\section*{Question}

\textbf{How long does a diffusing water molecule take to find a vacancy on TiO$_2$(110)?}

I model a water molecule that lands at a random place on a TiO$_2$(110) terrace and diffuses until it reaches an oxygen vacancy, where it reacts. The surface is treated as isotropic. The vacancy is an absorbing circle of radius $R$ at the centre of a disk of radius $L$, and the edge of the disk reflects. For $R\ll L$ I was given the mean capture time
\[
\tau\simeq\frac{L^2}{2D}\left[\ln\frac{L}{R}-\frac34\right],
\]
where $D$ is the surface diffusion coefficient. Dimensional analysis gives me $L^2/D$ times an unknown function of $L/R$, and there I am stuck.

\begin{itemize}
\item Where do the logarithm and the $-3/4$ come from?
\item Does it matter whether I count molecules that land directly on the absorbing circle?
\item What time does the formula give for a definite vacancy density?
\end{itemize}

\section*{Answer}

The formula follows from counting how much probability must cross each circle around the vacancy. The count turns the mean time into one integral over the radius. Its $1/r$ part gives the logarithm, and the rest gives $-1+\tfrac14=-\tfrac34$. Landings on the absorbing circle change the result by terms that vanish as $R/L\to0$.

\subsection*{1. Premises}

\begin{enumerate}
\item One molecule moves on a flat surface with a constant, isotropic diffusion coefficient $D$. There is no drift, and the molecule does not desorb before capture.
\item It is captured irreversibly when its centre first reaches $r=R$, where $r$ is the distance from the vacancy centre.
\item The circle $r=L$ reflects, with $L>R>0$.
\item The starting point is uniformly distributed over the annulus $R<r<L$. Section 6 adds the landings at $r<R$.
\end{enumerate}

Let $p(r,t)$ be the probability per unit area of finding the molecule, not yet captured, at distance $r$ at time $t$. The starting distribution and both boundaries are unchanged by rotation, so $p$ has no angular dependence. It obeys
\begin{equation}
\frac{\partial p}{\partial t}=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial p}{\partial r}\right),\qquad p(R,t)=0,\qquad \left.\frac{\partial p}{\partial r}\right|_{r=L}=0 .
\label{eq:diff}
\end{equation}
The probability that the molecule is still free at time $t$ is
\begin{equation}
S(t)=\int_R^L p(r,t)\,2\pi r\,dr .
\label{eq:S}
\end{equation}

\subsection*{2. Capture is certain, and the mean time is the area under $S(t)$}

First we need to know that $S$ falls fast enough for a mean to exist. Define $E(t)=\int_R^L p^2\,2\pi r\,dr$. Equation \eqref{eq:diff} and one integration by parts give
\begin{equation}
\frac{dE}{dt}=4\pi D\left[r\,p\,\frac{\partial p}{\partial r}\right]_R^L-4\pi D\int_R^L r\left(\frac{\partial p}{\partial r}\right)^2dr
=-4\pi D\int_R^L r\left(\frac{\partial p}{\partial r}\right)^2dr .
\label{eq:energy}
\end{equation}
The bracket vanishes at $R$ because $p=0$ there, and at $L$ because the slope is zero there.

Since $p(R,t)=0$, the density at $r$ is the integral of its slope from $R$ to $r$. The Cauchy--Schwarz inequality, with the slope written as $s^{-1/2}\cdot s^{1/2}\,\partial p/\partial s$, yields
\begin{equation}
p(r,t)^2\le \ln\frac{r}{R}\int_R^L s\left(\frac{\partial p}{\partial s}\right)^2ds .
\end{equation}
Multiply by $r$ and integrate over $r$:
\begin{equation}
\int_R^L r\,p^2\,dr\le C\int_R^L s\left(\frac{\partial p}{\partial s}\right)^2ds,\qquad
C=\int_R^L r\ln\frac{r}{R}\,dr=\frac{L^2}{2}\ln\frac{L}{R}-\frac{L^2-R^2}{4}.
\label{eq:C}
\end{equation}
The left side is $E/(2\pi)$, so \eqref{eq:energy} becomes $dE/dt\le-2DE/C$, and therefore $E(t)\le E(0)\,e^{-2Dt/C}$. A second use of Cauchy--Schwarz, over the annulus of area $A=\pi(L^2-R^2)$, gives
\begin{equation}
S(t)\le\sqrt{A\,E(t)}\le\sqrt{A\,E(0)}\;e^{-Dt/C}.
\label{eq:decay}
\end{equation}
Capture thus happens with probability one, and $tS(t)\to0$ as $t\to\infty$.

The probability density of the capture time is $-dS/dt$. Its mean is
\begin{equation}
\tau=\int_0^\infty t\left(-\frac{dS}{dt}\right)dt=\Big[-tS\Big]_0^\infty+\int_0^\infty S\,dt=\int_0^\infty S(t)\,dt .
\label{eq:area}
\end{equation}

\subsection*{3. Counting crossings}

Let $N(r,t)$ be the probability that the molecule is free and farther out than $r$:
\begin{equation}
N(r,t)=\int_r^L p(s,t)\,2\pi s\,ds .
\end{equation}
Differentiate with respect to time and insert \eqref{eq:diff}. The reflecting edge contributes nothing, which leaves
\begin{equation}
\frac{\partial N}{\partial t}=-2\pi rD\,\frac{\partial p}{\partial r}.
\label{eq:flux}
\end{equation}
The outer region loses probability through its inner circle alone.

Write $Q(r)=N(r,0)$ for the probability of starting farther out than $r$. Integrating \eqref{eq:flux} from time zero to a time $t_1$ gives
\begin{equation}
\int_0^{t_1}\frac{\partial p}{\partial r}\,dt=\frac{Q(r)-N(r,t_1)}{2\pi rD}.
\label{eq:count}
\end{equation}
At the initial instant the uniform density does not satisfy $p(R)=0$. The integral is therefore taken from $t_0>0$, where $p$ is smooth, and then $t_0\to0$; in this limit $N(r,t_0)\to Q(r)$.

As $t_1\to\infty$, $N(r,t_1)\le S(t_1)\to0$. The net probability that crosses the circle of radius $r$ inward, summed over all time, is then $Q(r)$. Whatever starts outside must cross this circle to reach the absorber, and back-and-forth crossings cancel in the net count.

\subsection*{4. The mean time as one integral}

Now bring the slope of $p$ into $S$. In \eqref{eq:S}, $2\pi r$ is the derivative of $-\pi(L^2-r^2)$. Integration by parts gives
\begin{equation}
S(t)=\Big[-\pi(L^2-r^2)\,p\Big]_R^L+\int_R^L\pi(L^2-r^2)\frac{\partial p}{\partial r}\,dr
=\int_R^L\pi(L^2-r^2)\frac{\partial p}{\partial r}\,dr .
\label{eq:Sparts}
\end{equation}
The boundary term vanishes at $L$ through its prefactor and at $R$ through $p=0$.

Integrate \eqref{eq:Sparts} over time up to $t_1$ and use \eqref{eq:count}:
\begin{equation}
\int_0^{t_1}S\,dt=\frac{1}{2D}\int_R^L\frac{L^2-r^2}{r}\,\big[Q(r)-N(r,t_1)\big]\,dr .
\end{equation}
Because $N(r,t_1)\le S(t_1)$ for every $r$, its contribution vanishes as $t_1\to\infty$. With \eqref{eq:area},
\begin{equation}
\tau=\frac{1}{2D}\int_R^L\frac{L^2-r^2}{r}\,Q(r)\,dr .
\label{eq:master}
\end{equation}
The uniformity of the start has not been used in this formula. It holds for any rotationally symmetric starting density with finite $E(0)$.

\subsection*{5. Uniform start}

For a uniform start in the annulus, $Q$ is the ratio of the area beyond $r$ to the whole area:
\begin{equation}
Q(r)=\frac{L^2-r^2}{L^2-R^2}.
\end{equation}
Equation \eqref{eq:master} becomes
\begin{equation}
\tau=\frac{1}{2D(L^2-R^2)}\int_R^L\frac{(L^2-r^2)^2}{r}\,dr .
\label{eq:uniform}
\end{equation}
Expand the square and integrate term by term:
\begin{equation}
\int_R^L\left(\frac{L^4}{r}-2L^2r+r^3\right)dr
=L^4\ln\frac{L}{R}-L^2(L^2-R^2)+\frac{L^4-R^4}{4}.
\label{eq:terms}
\end{equation}
Since $L^4-R^4=(L^2-R^2)(L^2+R^2)$, division by $2D(L^2-R^2)$ gives
\begin{equation}
\tau=\frac{L^4}{2D(L^2-R^2)}\ln\frac{L}{R}-\frac{3L^2-R^2}{8D}.
\label{eq:full}
\end{equation}
This holds for every $R<L$ under the premises of Section 1. With $\epsilon=R/L$ it reads
\begin{equation}
\tau=\frac{L^2}{2D}\left[\frac{\ln(1/\epsilon)}{1-\epsilon^2}-\frac34+\frac{\epsilon^2}{4}\right].
\label{eq:eps}
\end{equation}

To take the limit of a small absorber, separate the terms that survive:
\begin{equation}
\tau=\frac{L^2}{2D}\left[\ln\frac{L}{R}-\frac34\right]+\frac{L^2}{2D}\left[\frac{\epsilon^2\ln(1/\epsilon)}{1-\epsilon^2}+\frac{\epsilon^2}{4}\right].
\label{eq:remainder}
\end{equation}
The second bracket is positive and tends to zero with $\epsilon$, because $\epsilon^2\ln(1/\epsilon)\to0$. Hence, for $R\ll L$,
\begin{equation}
\boxed{\;\tau\simeq\frac{L^2}{2D}\left[\ln\frac{L}{R}-\frac34\right]\;}
\label{eq:result}
\end{equation}

The origin of each piece is visible in \eqref{eq:terms}. The logarithm comes from $L^4/r$: a circle close to the vacancy has a circumference proportional to $r$, and nearly all of the probability must pass through it. The term $-2L^2r$ contributes $-1$, and $r^3$ contributes $+\tfrac14$. In the limiting formula, halving $R$ at fixed $L$ lengthens the mean time by $L^2\ln2/(2D)$, whatever the value of $R$.

\subsection*{6. Landings on the absorbing circle}

Now let the starting point be uniform over the whole disk $r<L$, and let a landing at $r<R$ count as capture at time zero. A fraction $\epsilon^2$ of the landings falls there. The remaining fraction $1-\epsilon^2$ has the mean time \eqref{eq:eps}, so
\begin{equation}
\tau_{\mathrm{disk}}=(1-\epsilon^2)\,\tau=\frac{L^2}{2D}\left[\ln\frac1\epsilon-\frac34+\epsilon^2-\frac{\epsilon^4}{4}\right].
\label{eq:disk}
\end{equation}
The two conventions share the limit \eqref{eq:result}. Since $\epsilon^2>\epsilon^4/4$ for $\epsilon<1$, the limiting formula lies below $\tau_{\mathrm{disk}}$, which in turn lies below $\tau$.

The mean capture time in units of $L^2/(2D)$ is plotted against $\epsilon=R/L$ for both starting conventions and for the limiting formula; in these units no other parameter enters. On the logarithmic axis the limiting formula is a straight line. The other two curves merge with it towards small $\epsilon$ and rise visibly above it as the absorber takes up more of the disk.

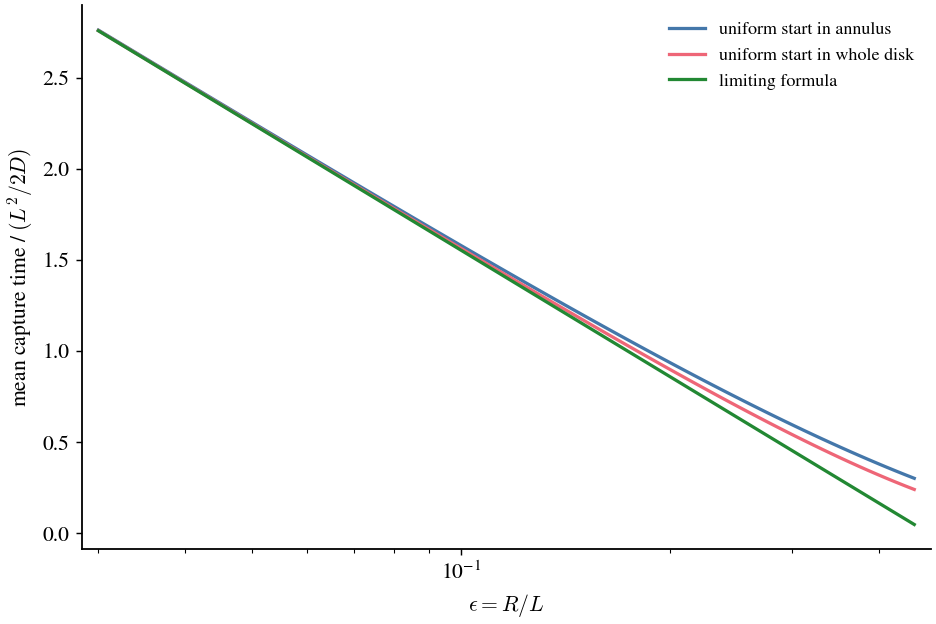

\subsection*{7. A cross-check through the starting distance}

Equation \eqref{eq:master} also gives the mean time $T(r_0)$ from a fixed distance $r_0$. Start the molecule in a narrow ring around $r_0$ and let the width of the ring go to zero. Then $Q=1$ for $r<r_0$ and $Q=0$ for $r>r_0$, so
\begin{equation}
T(r_0)=\frac{1}{2D}\int_R^{r_0}\frac{L^2-r^2}{r}\,dr=\frac{L^2}{2D}\ln\frac{r_0}{R}-\frac{r_0^2-R^2}{4D}.
\label{eq:T}
\end{equation}
Direct differentiation shows that
\begin{equation}
\frac{D}{r_0}\frac{d}{dr_0}\left(r_0\frac{dT}{dr_0}\right)=-1,\qquad T(R)=0,\qquad T'(L)=0,
\end{equation}
which is the standard boundary-value problem for a mean first-passage time.

Averaging \eqref{eq:T} over the annulus must reproduce \eqref{eq:full}. The weight is $2r_0\,dr_0/(L^2-R^2)$. The logarithmic part needs the integral $C$ of \eqref{eq:C}, and the other part needs $\int_R^L r_0(r_0^2-R^2)\,dr_0=(L^2-R^2)^2/4$. Thus
\begin{equation}
\langle T\rangle=\frac{2}{L^2-R^2}\left[\frac{L^2C}{2D}-\frac{(L^2-R^2)^2}{16D}\right]
=\frac{L^4}{2D(L^2-R^2)}\ln\frac LR-\frac{L^2}{4D}-\frac{L^2-R^2}{8D}.
\end{equation}
The last two terms add up to $-(3L^2-R^2)/(8D)$, in agreement with \eqref{eq:full}.

\subsection*{8. Numbers for water on TiO$_2$(110)}

Take an unreconstructed (110) terrace at 295 K with one vacancy per 100 surface cells. The cell follows from the primitive tetragonal lattice of rutile. The lattice vectors in the (110) plane are spanned by $[001]$, of length $c$, and $[1\bar10]$, of length $\sqrt2\,a$. They are perpendicular, so the cell area is $\sqrt2\,ac$. The compiled values $a$ = 4.59308 \AA{} and $c$ = 2.95889 \AA{} (Burdett 1987) give a cell area of 0.192 nm$^2$.

Each vacancy is assigned a disk with its share of the surface, and the reflecting edge expresses the premise that no net flux passes between neighbouring shares:
\begin{equation}
\pi L^2=N_{\mathrm{cell}}\sqrt2\,ac,
\end{equation}
where $N_{\mathrm{cell}}$ is the number of cells per vacancy. This gives $L$ = 2.47 nm.

Two parameters of the model are assumed: an isotropic diffusion coefficient $D$ = 100 nm$^2$/s for water at this temperature, and a capture radius $R$ = 0.3 nm. Then $R/L$ = 0.121, and the time scale $L^2/(2D)$ is 30.6 ms. The results are as follows.

\begin{itemize}
\item Limiting formula \eqref{eq:result}: 41.6 ms.
\item Uniform start in the annulus, \eqref{eq:full}: 42.7 ms.
\item Uniform start in the whole disk, \eqref{eq:disk}: 42.0 ms.
\end{itemize}

The limiting formula is lower than the annulus result by 2.5 percent and lower than the whole-disk result by 1.1 percent. Halving the assumed capture radius would add 21.2 ms to the limiting value. At fixed $L$ and $R$ all these times scale as $1/D$, so they are results of the model with its assumed $D$ and $R$. For these inputs, the mean capture time of the water molecule from the limiting formula is $\tau$ = 41.6 ms.